# Airlock pressure between a core and ambient: the three-slit model

An airlock without its own air supply takes its pressure from two leaks: one from the core into the airlock, and one from the airlock to ambient. For a core held at gauge pressure $P$, the airlock settles at

$$
p = P\,\frac{A_1^2}{A_1^2+A_2^2},
$$

where $A_1$ is the leak area between core and airlock and $A_2$ the leak area between airlock and ambient. This page derives the result from a model with three equal slits, extends it to arbitrary areas, and applies it to a lithography core at 30 Pa.

## Conventions and premises

All pressures written $P$ or $p$ are gauge pressures, measured relative to ambient, so ambient is at zero. Volume flows $Q$ count as positive in the direction core → airlock → ambient. The premises are:

1. The core is held at constant $P>0$, whatever flow that takes.
2. The airlock has no supply, no exhaust and no openings other than $A_1$ and $A_2$.
3. The air has the same density $\rho$ in all leaks.
4. All openings have the same discharge coefficient $C$, independent of pressure.
5. The air in each room is at rest away from the openings. A jet entering the airlock therefore loses its kinetic energy there, and the air starts from rest again towards the second leak.
6. The pressure is steady, except in the section on settling.

A further leak that runs directly from the core to ambient does not enter the airlock's balance. By premise 1 it leaves $P$ unchanged, so it leaves $p$ unchanged too.

## The law of one leak

Let a pressure difference $\Delta>0$ drive air through an opening. Bernoulli's law for steady, incompressible, frictionless flow, applied from the air at rest upstream to the jet at the downstream pressure, gives

$$
\Delta = \tfrac12\rho v^2
\quad\Longrightarrow\quad
v=\sqrt{\frac{2\Delta}{\rho}} .
$$

The discharge coefficient is defined as the ratio of the actual volume flow to $Av$. Hence

$$
Q = C A\sqrt{\frac{2\Delta}{\rho}} .
$$

For negative $\Delta$ the flow reverses, and its magnitude follows from the same formula with $|\Delta|$.

Equal slits side by side in one door share the same $\Delta$, so their flows add. A door with $m$ slits of area $a$ acts as one opening of area $ma$.

## The smallest model: one slit in, two slits out

Put one slit of area $a$ in the inner door and two such slits in the outer door. The one unknown is the airlock pressure $p$. With the abbreviation $\kappa=Ca\sqrt{2/\rho}$, the two flows are

$$
Q_1 = \kappa\sqrt{P-p},\qquad Q_2 = 2\kappa\sqrt{p}.
$$

In the steady state, what enters must leave:

$$
\sqrt{P-p}=2\sqrt{p}.
$$

Both sides are non-negative, so squaring neither adds nor removes a solution:

$$
P-p=4p
\quad\Longrightarrow\quad
p=\frac{P}{5}.
$$

For the core at 30 Pa the airlock sits at 6 Pa. The inner door carries a difference of 24 Pa and the outer door a difference of 6 Pa. Twice the area needs a quarter of the pressure difference to pass the same flow.

The pressure does not depend on $a$, $C$ or $\rho$, since $\kappa$ cancels. The flow does depend on them. For an assumed slit area of 50 cm², an assumed discharge coefficient of 0.6 and an assumed air density of 1.2 kg/m³, the flow through the airlock is 0.0190 m³/s.

## Arbitrary areas

The same steps work for any positive $A_1$ and $A_2$. Equal flows require

$$
A_1\sqrt{P-p}=A_2\sqrt{p}
\quad\Longrightarrow\quad
A_1^2(P-p)=A_2^2\,p .
$$

Collecting the terms in $p$ gives $A_1^2P=(A_1^2+A_2^2)\,p$, which is the result at the top of the page.

There is no second solution outside $0\le p\le P$. For $p<0$, air enters the airlock through both leaks. For $p>P$, air leaves through both. Neither case can balance. Between the limits, the inflow falls and the outflow rises as $p$ increases, so they meet once.

If the discharge coefficients differ, each product $C_iA_i$ takes the place of $A_i$ in the balance, and therefore also in the result.

## Slit model and general formula side by side

For $m$ slits in the inner door and $n$ in the outer door, the general formula becomes

$$
\frac{p}{P}=\frac{m^2}{m^2+n^2}.
$$

The table compares this fraction with a numerical root of the flow balance $m\sqrt{P-p}=n\sqrt p$, which does not use the closed form.

| Inner slits $m$ | Outer slits $n$ | $p/P$ from formula | $p$ from formula (Pa) | $p$ from numerical balance (Pa) |
|---|---|---|---|---|
| 1 | 1 | 0.500 | 15 | 15 |
| 1 | 2 | 0.200 | 6 | 6 |
| 1 | 3 | 0.100 | 3 | 3 |
| 2 | 1 | 0.800 | 24 | 24 |
| 3 | 2 | 0.692 | 20.8 | 20.8 |

The pressure depends on the areas through their ratio $A_1/A_2$. Every rational ratio $m/n$ is therefore represented by a slit model with $m$ and $n$ slits, and the two descriptions give the same $p$.

## Why the areas are squared

The squares come from the square root in the leak law. To see this, replace the leak law by $Q=kA\Delta^{\beta}$ with a common constant $k$ and an exponent $\beta>0$. The balance $A_1(P-p)^\beta=A_2p^\beta$, raised to the power $1/\beta$, gives

$$
p=P\,\frac{A_1^{1/\beta}}{A_1^{1/\beta}+A_2^{1/\beta}} .
$$

With $\beta=1/2$ this is the result of this page. With $\beta=1$, a leak whose flow is proportional to the pressure difference, the areas enter to the first power.

For equal areas the formula gives $P/2$ whatever $\beta$ is. A model with one slit in each door therefore cannot tell the square from any other power. Three slits are the smallest number that can.

The three-slit model also shows what goes wrong if the areas are not squared. The first-power formula would put the airlock at $P/3$, which is 10 Pa. At that pressure the square-root law gives an outflow 1.41 times the inflow. The airlock would lose air, so this is not a steady state.

The squared-area formula ($\beta=1/2$) is compared here with the first-power formula ($\beta=1$), as airlock pressure against $A_1/A_2$ for a core held at 30 Pa. The two curves cross at equal areas, where the squared-area curve is the steeper one. At the ratio 1/2 of the three-slit model they are apart, at 6 Pa and 10 Pa.

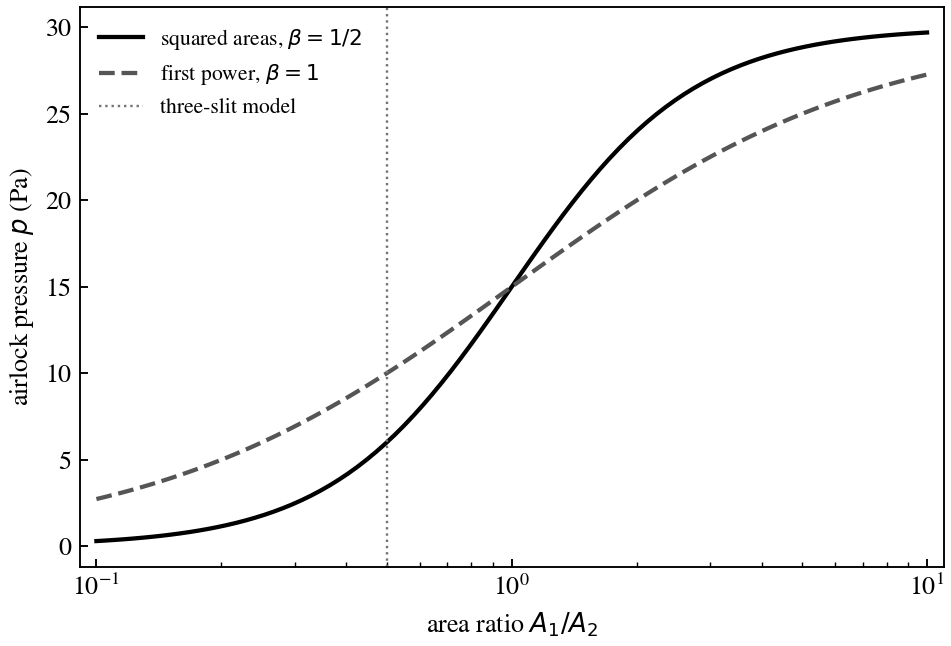

## Flow through the cascade

The pressure result also gives the flow that the core loses through the airlock. Insert $P-p=PA_2^2/(A_1^2+A_2^2)$ into the law of the first leak:

$$
Q=C A_{\rm eff}\sqrt{\frac{2P}{\rho}},\qquad
A_{\rm eff}=\frac{A_1A_2}{\sqrt{A_1^2+A_2^2}},\qquad
\frac1{A_{\rm eff}^2}=\frac1{A_1^2}+\frac1{A_2^2}.
$$

The effective area is smaller than either of the two areas, because $1/A_{\rm eff}^2$ is larger than each term of the sum. For one slit in and two slits out it is $2a/\sqrt5$, or 44.7 cm².

### Opening the doors

Model an open door as 400 additional slits, an assumed number that corresponds to an opening of 2 m². All premises are kept, including the constant core pressure and the common discharge coefficient. The formulas for $p$ and $Q$ then give:

| State | $p$ (Pa) | $P-p$ (Pa) | Flow through airlock (m³/s) |
|---|---|---|---|
| Both doors closed | 6 | 24 | 0.0190 |
| Outer door open | 1.86 × 10⁻⁴ | 30.0 | 0.0212 |
| Inner door open | 30.0 | 7.46 × 10⁻⁴ | 0.0424 |
| Both doors open | 15.0 | 15.0 | 6.02 |

With one door open, the airlock takes nearly the pressure of the room it is open to, and the closed door carries nearly all of $P$. The slits of the closed door then limit the flow. With both doors open, no small area is left in the series. The flow through the airlock is then 317 times that of the closed state.

## Reading the area ratio from a gauge

Solving the balance for the areas gives

$$
\frac{A_1}{A_2}=\sqrt{\frac{p}{P-p}} .
$$

Suppose the airlock gauge reads 10 Pa with the core at 30 Pa. The area ratio is then 0.707. It lies between 2/3 and 3/4, so the reading falls between the pressures of the slit models with $(m,n)=(2,3)$ and $(3,4)$, which are 9.23 Pa and 10.8 Pa. The gauge determines the ratio of the areas. It does not determine either area by itself, since a common factor cancels.

To see how strongly $p$ responds to a change in the leaks, write $r=A_1/A_2$, so that $p=Pr^2/(1+r^2)$. Differentiation gives

$$
\frac{dp}{d\ln r}=\frac{2Pr^2}{(1+r^2)^2}=\frac{2p(P-p)}{P}.
$$

The right-hand side is largest at $p=P/2$, where it equals $P/2$. An airlock halfway between core and ambient therefore responds most strongly to a given small relative change of a leak area.

## Settling to the steady state

The balance also determines how the airlock returns to $p$ after a disturbance. Let the airlock have rigid walls and volume $V$, and let the air be an ideal gas of molar mass $M$ at constant temperature $T$. With ambient absolute pressure $p_a$, the mass of air in the airlock is

$$
m_{\rm air}=\frac{M(p_a+p)V}{RT},\qquad
\frac{dm_{\rm air}}{dt}=\frac{\rho V}{p_a}\frac{dp}{dt},
\qquad \rho=\frac{Mp_a}{RT}.
$$

Here $\rho$ is the ambient density, which premise 3 assigns to both leaks. Setting the mass change equal to $\rho(Q_1-Q_2)$ gives

$$
\frac{V}{p_a}\frac{dp}{dt}=Q_1(p)-Q_2(p).
$$

Below the steady pressure the inflow exceeds the outflow and $p$ rises. Above it, $p$ falls. The steady state is therefore stable.

For a small deviation, expand the right-hand side about the steady state, where both flows equal $Q$. From the leak law, $dQ_1/dp=-Q/[2(P-p)]$ and $dQ_2/dp=Q/(2p)$. Their difference is

$$
\frac{d(Q_1-Q_2)}{dp}=-\frac Q2\left(\frac1{P-p}+\frac1p\right)=-\frac{QP}{2p(P-p)} .
$$

The deviation thus decays as $e^{-t/\tau}$ with

$$
\tau=\frac{2p(P-p)\,V}{p_a\,P\,Q}.
$$

For the three-slit model with an assumed volume of 20 m³ and an assumed ambient pressure of 100000 Pa, $\tau$ is 0.101 s. Integrating the full equation from $p=0$ gives 0.279 s until the airlock has reached a fraction 0.95 of its steady pressure.

## More than one airlock

Let the air pass through $N$ leaks in series, with an unsupplied airlock between each pair of neighbours. The same flow $Q$ passes every leak, so the pressure difference across leak $i$ is

$$
\Delta_i=\frac{\rho}{2}\left(\frac{Q}{CA_i}\right)^2.
$$

The differences add up to $P$. Dividing by their sum removes $Q$, $\rho$ and $C$:

$$
\Delta_i=P\,\frac{A_i^{-2}}{\sum_{j=1}^N A_j^{-2}} .
$$

For $N=2$, the pressure of the one airlock is $\Delta_2$, and multiplying numerator and denominator by $A_1^2A_2^2$ recovers the result at the top.

For two airlocks with one slit, one slit and two slits in the successive doors, the differences are in the ratio $4:4:1$. The airlock next to the core is at $5P/9$, or 16.7 Pa, and the one next to ambient is at $P/9$, or 3.33 Pa.

## Problems

**1. A worn outer seal.** In the three-slit model, the total area of the outer slits grows by a fraction 0.01. By how much does the airlock pressure change?

*Solution.* The new area ratio satisfies $(A_2/A_1)^2=4(1+g)^2$, where $g$ is the fractional growth. The new pressure is $P/[1+4(1+g)^2]$, and the change is −0.0950 Pa. The derivative above gives the estimate $-2gp(P-p)/P$, which is −0.0960 Pa. The sign is negative because a larger $A_2$ lowers $r$.

**2. Adding a supply.** Which supply flow $S$ into the airlock raises its pressure in the three-slit model from $P/5$ to $P/2$?

*Solution.* With a supply, the balance reads $Q_1+S=Q_2$. At $p=P/2$ both doors carry the difference $P/2$, so one slit passes $Ca\sqrt{P/\rho}$. The inner door has one slit and the outer door two, hence

$$
S=(2-1)\,Ca\sqrt{\frac P\rho}.
$$

With the assumed parameters this is 0.0150 m³/s. Half of the air leaving the airlock then comes from the core and half from the supply.